The parabolic barrier and the effective number of decay channels

The metastable states of a molecule near a given energy E have decay rates k that differ from one state to the next. The size of these fluctuations defines an effective number of decay channels, ν_eff. For deep tunnelling through a parabolic barrier, ν_eff does not depend on energy. Here we drop the parabolic shape, keep the other premises, and evaluate the first correction for a model of HFCO → HF + CO.

Premises

(a) The resonances are isolated. Averages ⟨…⟩ without a subscript run over the states of one symmetry block, in an energy window across which the density of states ρ and the transmissions are treated as constant.

(b) The decay channels n are the levels of the transverse vibrations at the transition state that belong to this block. A state decays at the rate k = Σ γ_n². The amplitudes γ_n are independent real Gaussian variables of zero mean, as in the random-matrix theory of a system with time-reversal symmetry. Their variances are ⟨γ_n²⟩ = P_n/(2πħρ), where P_n is the transmission probability of channel n.

(c) Motion along the mass-weighted reaction coordinate s separates from the transverse modes, which are harmonic with frequencies ω_i. The block is one in which each transverse quantum number n_i runs over an evenly spaced ladder starting at zero, independently of the others. The potential V(s) has a maximum V₀ at s = 0, with V″(0) = −ω_b², and falls monotonically on both sides as far as the turning points.

(d) Every channel lies deep in the tunnelling regime, P_n ≪ 1, and its transmission is the semiclassical exponential given in (2) below.

A Gaussian variable of zero mean has ⟨γ⁴⟩ = 3⟨γ²⟩², so the variance of γ² is 2⟨γ²⟩². Means and variances of independent terms add, which gives

⟨k⟩ = Σ P_n/(2πħρ),   var(k) = 2 Σ P_n²/(2πħρ)².

The effective number of channels is

ν_eff = 2⟨k⟩²/var(k) = (Σ P_n)²/Σ P_n².   (1)

It equals N for N equally transmitting channels, and the relative standard deviation of the rates is √(2/ν_eff). A factor common to all P_n cancels from (1).

Let Δ = V₀ + ½ Σ ħω_i − E be the depth of the energy below the barrier top of the lowest channel. A channel with transverse quantum numbers n_i has the excitation energy e_n = Σ n_i ħω_i and tunnels at the depth D = Δ + e_n. Its transmission is

P_n = exp[−W(Δ + e_n)/ħ],   W(D) = 2 ∫ √(2[V(s) − V₀ + D]) ds,   (2)

where the integral runs between the turning points. The quantities that determine ν_eff are therefore the ratios

P_n/P_0 = exp{−[W(Δ + e_n) − W(Δ)]/ħ}.   (3)

Where the parabola enters

Equations (1) to (3) hold for any barrier that meets the premises. The shape enters through the function W(D). For V = V₀ − ½ω_b²s², W(D) is the area of an ellipse with semi-axes √(2D) and √(2D)/ω_b, so that

W(D)/ħ = βD,   β = 2π/(ħω_b).   (4)

Define the dimensionless quantities x_i = βħω_i = 2πω_i/ω_b and u_n = βe_n = Σ n_i x_i. Then P_n/P_0 = exp(−u_n). Because the n_i run independently by premise (c), both sums in (1) are products of geometric series. For ladders n_i = 0, 1, 2, … they are

Z(m) = Σ_n exp(−m u_n) = Π_i 1/[1 − exp(−m x_i)],

with m = 1 in the numerator and m = 2 in the denominator. For a ladder with a step of several quanta, x_i stands for β times the energy step. The parabolic value of ν_eff is

ν₀ = Z(1)²/Z(2) = Π_i [1 + exp(−x_i)]/[1 − exp(−x_i)] = Π_i coth(πω_i/ω_b).   (5)

The linearity of W in D has been used twice. It removes Δ from the ratios (3), which makes ν₀ independent of energy. It also turns each ratio into a product of one factor per mode, which, together with the independent ladders of premise (c), makes ν₀ a product. Premise (d) requires βΔ ≫ 1, so the turning points of the lowest channel, s = ±√(2Δ)/ω_b, lie outside the region of size √(ħ/ω_b) around the top. The parabola is thus being assumed over a range of s that widens as the tunnelling becomes deeper.

The action of an anharmonic barrier

Keep the next two terms of the potential,

V(s) = V₀ − ½ω_b²s² + V₃s³/6 + V₄s⁴/24 + …,

where V₃ and V₄ are the third and fourth derivatives at the top. Introduce a coordinate y, with the sign of s, through V₀ − V(s) = ½ω_b²y². By premise (c) this change of variable is one to one. Insert s = y + c₂y² + c₃y³ + … and require the terms in y³ and y⁴ to vanish. The result is

c₂ = V₃/(6ω_b²),   c₃ = 5V₃²/(72ω_b⁴) + V₄/(24ω_b²).

In the new coordinate the turning points are ±y_t, with y_t = √(2D)/ω_b, and the anharmonicity sits in the Jacobian ds/dy:

W(D) = 2ω_b ∫ √(y_t² − y²) (1 + 2c₂y + 3c₃y² + …) dy.

Odd powers of y integrate to zero. The integral of √(y_t² − y²) is πy_t²/2, and that of y²√(y_t² − y²) is πy_t⁴/8. Hence

W(D)/ħ = β(D + ½aD² + …),   (6)

a = 3c₃/ω_b² = 5V₃²/(24ω_b⁶) + V₄/(8ω_b⁴).   (7)

The coefficient a is a reciprocal energy. A cubic term of either sign makes a positive contribution to it, while a quartic term contributes with the sign of V₄.

To order the expansion, consider barriers of a fixed shape, V = V₀f(s/L), and vary V₀ at fixed ω_b. The width L then grows as √V₀, and (2) makes W equal to V₀/ω_b times a function of D/V₀. It follows that a is proportional to 1/V₀ and that the terms omitted from (6) are of order 1/V₀². The first correction is the term of order 1/V₀ at fixed Δ, ω_b and ω_i.

The first correction to ν_eff

Insert (6) into (3), with e_n = u_n/β. The term ½βaΔ² is common to all channels and cancels, leaving

P_n/P_0 = exp[−u_n − aΔu_n − a u_n²/(2β)].   (8)

Write ⟨…⟩_m for an average over channels with the normalised weights exp(−m u_n)/Z(m). Raising (8) to the power m, expanding to first order in a and summing gives

Σ_n (P_n/P_0)^m = Z(m) {1 − m a [Δ⟨u⟩_m + ⟨u²⟩_m/(2β)]}.   (9)

Channels with e_n of order V₀ have weights that are exponentially small in βV₀, so extending the sum to infinity changes no power of 1/V₀. The mean of u is −d ln Z/dm and its variance is d² ln Z/dm², so that

⟨u⟩_m = Σ_i x_i/[exp(m x_i) − 1],

⟨u²⟩_m = (⟨u⟩_m)² + Σ_i x_i²/[4 sinh²(m x_i/2)].

By (1), ln ν_eff is twice the logarithm of (9) at m = 1 minus its logarithm at m = 2. Both contributions carry the prefactor 2a, with opposite signs, and the result is

ln(ν_eff/ν₀) = −a(AΔ + B/β) + O(1/V₀²),   (10)

A = 2(⟨u⟩₁ − ⟨u⟩₂) = Σ_i x_i/sinh x_i,   B = ⟨u²⟩₁ − ⟨u²⟩₂.   (11)

The last form of A follows from 1/(eˣ − 1) − 1/(e²ˣ − 1) = 1/(2 sinh x). Equation (10) rests on premises (a) to (d) and on an expansion in Δ/V₀ and 1/(βV₀). Together these require ħω_b/(2π) ≪ Δ ≪ V₀.

The coefficient A is positive term by term. The coefficient B is positive because d⟨u²⟩_m/dm is minus the covariance of u and u², two quantities that increase together for u ≥ 0. A barrier with a > 0 therefore has fewer effective channels than the parabola of the same curvature. Its action rises faster than linearly with depth, which suppresses the excited channels relative to the lowest one.

The two terms in (10) undo the two uses of linearity. The term in A brings in the energy: since Δ falls as E rises,

d ln ν_eff/dE = aA.   (12)

Differentiating the integral in (2) shows that dW/dD is the period τ of classical oscillation at energy D in the inverted potential V₀ − V(s). From (6), τ = (2π/ω_b)(1 + aD) to first order. Because the derivative of ln coth(x/2) with respect to ln x is −x/sinh x, the term in A is what (5) gives when ω_b is replaced by 2π/τ evaluated at the depth Δ.

The term in B arises because the period differs from channel to channel. Through (⟨u⟩_m)² it contains products of quantities that belong to different modes. The corrected ν_eff is therefore no longer a product over modes, although the Hamiltonian is still separable.

Size of the correction in a model of HFCO → HF + CO

A nonrotating molecule of four atoms has six internal coordinates: the reaction coordinate and five transverse modes. We assume a planar transition state with the reaction coordinate in the plane. Four transverse modes then lie in the plane and one is perpendicular to it. Reflection in the plane divides the states into two blocks, and we take the even block. Its channels have an even number of out-of-plane quanta, so this mode enters (5) and (11) with a ladder step of twice its frequency.

Energies are quoted as wavenumbers. All parameters are assumed round values, and the results are those of this model, not measured properties of HFCO. The assumed barrier frequency is 1500 cm⁻¹, which gives 1/β = 239 cm⁻¹. The assumed in-plane frequencies are 300, 600, 1800 and 2700 cm⁻¹, and the assumed out-of-plane frequency is 900 cm⁻¹. The five ladders contribute as follows.

Mode | step (cm⁻¹) | x_i | coth(x_i/2) | x_i/sinh x_i
in plane | 300 | 1.26 | 1.7957 | 0.7784
in plane | 600 | 2.51 | 1.1763 | 0.4099
in plane | 1800 | 7.54 | 1.0011 | 0.0080
in plane | 2700 | 11.3 | 1.0000 | 0.0003
out of plane | 1800 | 7.54 | 1.0011 | 0.0080

These give ν₀ = 2.117, A = 1.20 and B = 1.87. The two softest modes supply 98.6 percent of A.

For the barrier we assume the symmetric Eckart form V = V₀ sech²(s/L), with an assumed height V₀ = 17000 cm⁻¹. It has ω_b² = 2V₀/L², V₃ = 0 and V₄ = 16V₀/L⁴, so (7) gives a = 1/(2V₀). Its action can also be found without expansion. With t = tanh(s/L), equation (2) becomes 4V₀/ω_b times the integral of √(D/V₀ − t²)/(1 − t²) between the zeros of the root, and

W(D)/ħ = 2βV₀[1 − √(1 − D/V₀)].   (13)

Channels with D > V₀ are closed. Expanding (13) reproduces (6) with a = 1/(2V₀), and inserting it into (3) allows the sums in (1) to be done channel by channel.

The channel sums below include every channel with e_n < 5400 cm⁻¹. The slope of (13) exceeds β, so each omitted channel has P_n/P_0 < exp(−u_n), and the omitted ratios add up to less than the sum of exp(−u_n) over all channels at or above this energy, which is 1.1 × 10⁻⁸. The second and third columns of the table are the two terms of (10), the fourth is the ν_eff that follows from them, and the fifth is the channel sum.

Δ (cm⁻¹) | −aAΔ | −aB/β | ν_eff from (10) | ν_eff summed
2000 | -0.0709 | -0.0131 | 1.946 | 1.942
3000 | -0.1063 | -0.0131 | 1.879 | 1.869
4000 | -0.1417 | -0.0131 | 1.813 | 1.796
5000 | -0.1771 | -0.0131 | 1.750 | 1.723

The first correction lowers ν_eff by 8.1 percent at the smallest depth and by 17.3 percent at the largest. At all four depths the term in A is the larger one, and (10) accounts for more than nine tenths of the summed change in ln ν_eff. By (12), ln ν_eff rises by 0.035 for each 1000 cm⁻¹ of added energy.

This change can be separated from the effect of premise (d) on the transmissions. Replacing the exponential in (2) by the uniform semiclassical form 1/[1 + exp(W/ħ)] multiplies each P_n by a factor between 1/(1 + z) and 1, where z = exp[−W(Δ)/ħ]. The logarithm of the ratio (1) then changes by less than 2z. At the smallest depth in the table, where z is largest, 2z = 3.5 × 10⁻⁴, less than a hundredth of the shape correction.

The height and curvature of the barrier do not fix the size of the correction. A cubic barrier, with V₄ = 0 and no higher terms, has its well 2ω_b⁶/(3V₃²) below the top. Setting this equal to V₀ in (7) gives a = 5/(36V₀), which is 5/18 of the Eckart value. At Δ = 3000 cm⁻¹ the first correction lowers ν_eff by 3.3 percent for the cubic barrier and by 11.3 percent for the Eckart barrier.

The first correction (10) turns the constant ν₀ into a ν_eff that falls with depth at a rate set by a, as the figure shows for the cubic and Eckart barriers with the same height, 17000 cm⁻¹, the same barrier frequency, 1500 cm⁻¹, and the transverse frequencies of the model. Both lie below the parabolic value ν₀ = 2.117, the Eckart barrier much further. The Eckart channel sum nearly coincides with (10) at Δ = 2000 cm⁻¹ and drops gradually below it as Δ/V₀ grows.

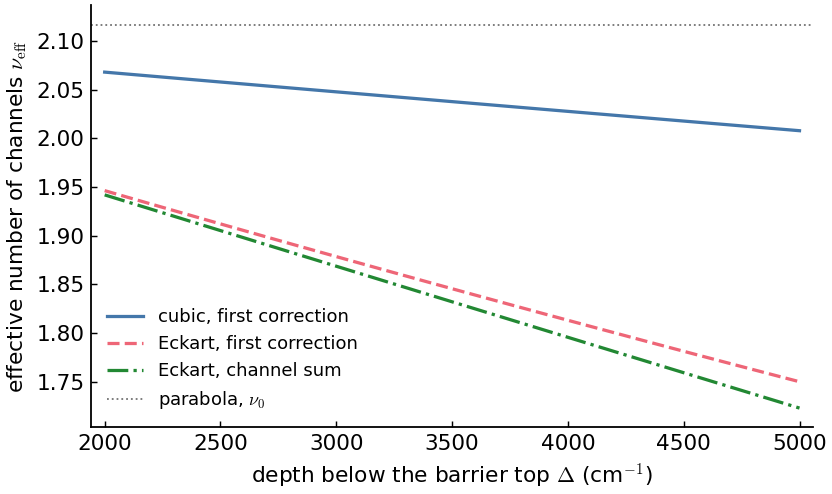

Finally, the common factor that cancelled from ν_eff remains in the mean rate. At fixed ρ, equations (6) and (9) give its change relative to the parabolic barrier as

δ ln⟨k⟩ = −a[½βΔ² + Δ⟨u⟩₁ + ⟨u²⟩₁/(2β)].   (14)

For the Eckart model at Δ = 3000 cm⁻¹, this multiplies ⟨k⟩ by 0.53, a logarithmic change 5.2 times that of ν_eff. The same change of shape raises the relative standard deviation of the rates, √(2/ν_eff), from 0.97 to 1.03.